Appendix: The thick-film assumption in the power laws of tail-state transistors

Consider a pentacene thin-film transistor, modelled by an exponential tail of width k_B T₀ with T₀ = 385 K, at T = 300 K. Write m = T₀/T = 1.28 and φ₀ = k_B T₀/q = 33.2 mV. Hole charges, currents and gate voltages are counted as positive magnitudes. The premises are:

• The hole density follows the local potential as n ∝ exp(φ/φ₀).
• The local conductivity is σ = A n^m, with A independent of position and gate voltage.
• The gradual-channel approximation holds, and the sheet charge is Q = C_i (V_ov − V). Here V_ov is the gate overdrive |V_G − V_T|, V the channel potential and C_i the insulator capacitance per area.
• The field vanishes at the back surface of the film.

Where the assumption enters

Let x run from the back surface (x = 0) to the insulator (x = d), let φ be zero at the back, and let n_b be the density there. Integrating the Poisson equation φ″ = qn/ε once gives

F² = (2qφ₀/ε)(n − n_b), with F = φ′.

The thick-film assumption drops n_b. Then the density at the insulator varies as Q², and the sheet conductance G = ∫σ dx = ∫σ dφ/F varies as Q^(2m−1). It follows that μ_FE, defined here as proportional to dG/dQ, varies as V_ov^(2m−2). The saturation current, proportional to ∫G dV from 0 to V_ov, varies as V_ov^(2m).

Keeping the back density

For finite d the solution is n = n_b/cos²(κx), with κ² = q n_b/(2εφ₀). Set θ = κd, which lies between 0 and π/2, and Q_d = 2εφ₀/d. Gauss's law, Q = εF(d), gives

s ≡ Q/Q_d = θ tan θ.

Since n_b = Q_d θ²/(qd), the conductance is G = A d [Q_d/(qd)]^m g, where

g = θ^(2m−1) ∫₀^θ dy/(cos y)^(2m) = θ^(2m−1) ∫₀^τ (1 + u²)^(m−1) du, with τ = tan θ.

The second form follows from u = tan y. For small θ, s → θ² and g → s^m. The current then varies as V_ov^(m+1), the law of a strictly two-dimensional layer.

The first correction

A thick film or a large charge means large τ. Subtract the leading power u^(2m−2) from the integrand. Because θτ = s,

g = s^(2m−1)/(2m−1) + θ^(2m−1) ∫₀^τ [(1 + u²)^(m−1) − u^(2m−2)] du.

For 1 < m < 3/2, which includes the present m, the remaining integral converges as τ → ∞. Analytic continuation of the beta integral gives its limit,

C = √π Γ(1/2 − m)/[2 Γ(1 − m)].

With θ → π/2, the first correction to g is therefore a constant:

g ≈ s^(2m−1)/(2m−1) + K, K = C (π/2)^(2m−1) = 2.16.

The integrand in brackets is positive and θ < π/2, so the true excess of g lies between 0 and K. The finite film conducts better than the thick-film law at equal charge, because confinement raises the density and σ grows faster than n.

Integrating g over s gives the saturation current

I_sat ∝ s^(2m) (1 + δ), δ = 2m(2m−1) K s^(1−2m).

To first order in δ, the local exponent d ln I_sat/d ln V_ov is 2m − (2m−1)δ. The constant K drops out of dG/dQ, so this correction leaves μ_FE unchanged.

Size in the transistor

Take an assumed film thickness of 30 nm, an assumed relative permittivity of 3.5 and an assumed insulator capacitance of 15 nF/cm². At the source Q = C_i V_ov. The full deviations below come from numerical integration of g and from its derivative with respect to s.

V_ov = 5 V: s = 10.9; δ = 20 %; full deviation of I_sat 9.4 %; of μ_FE 0.87 %.

V_ov = 10 V: s = 21.9; δ = 6.9 %; full deviation of I_sat 4.0 %; of μ_FE 0.22 %.

V_ov = 20 V: s = 43.8; δ = 2.3 %; full deviation of I_sat 1.6 %; of μ_FE 0.051 %.

In each case δ is an upper bound on the full deviation of the current, as the bound on g requires. At 20 V the thick-film exponent of I_sat is 2m = 2.567. The first correction lowers it to 2.530, and the full integral gives 2.545. The two-dimensional value is m + 1 = 2.283.

Because s is proportional to V_ov d, halving either the overdrive or the thickness multiplies δ by 2^(2m−1) = 2.96. These sizes belong to the model with the assumed parameters.

At what overdrive does the saturation current pass from the two-dimensional law to the thick-film law? The plot shows the local exponent d ln I_sat/d ln V_ov from the full integral against V_ov, with T₀ = 385 K, T = 300 K, a film thickness of 30 nm, a relative permittivity of 3.5 and C_i = 15 nF/cm² held fixed. The change is gradual and spreads over decades of overdrive: the exponent climbs from near m + 1 towards 2m, and at 20 V it is still slightly below the thick-film value.

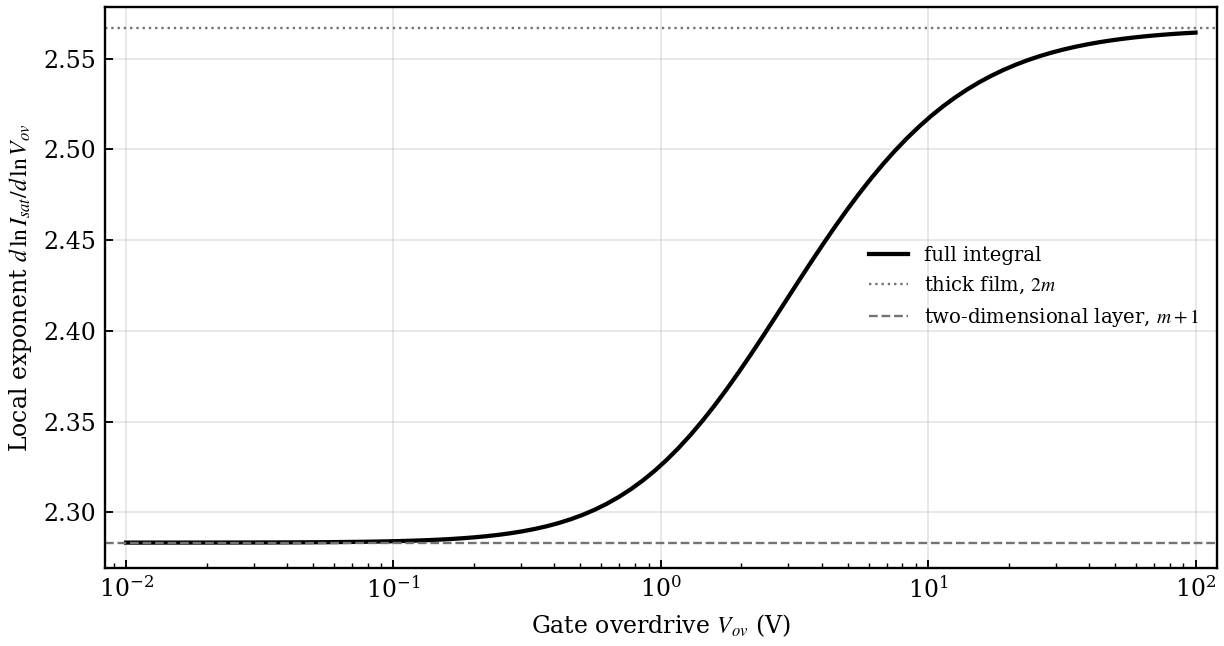

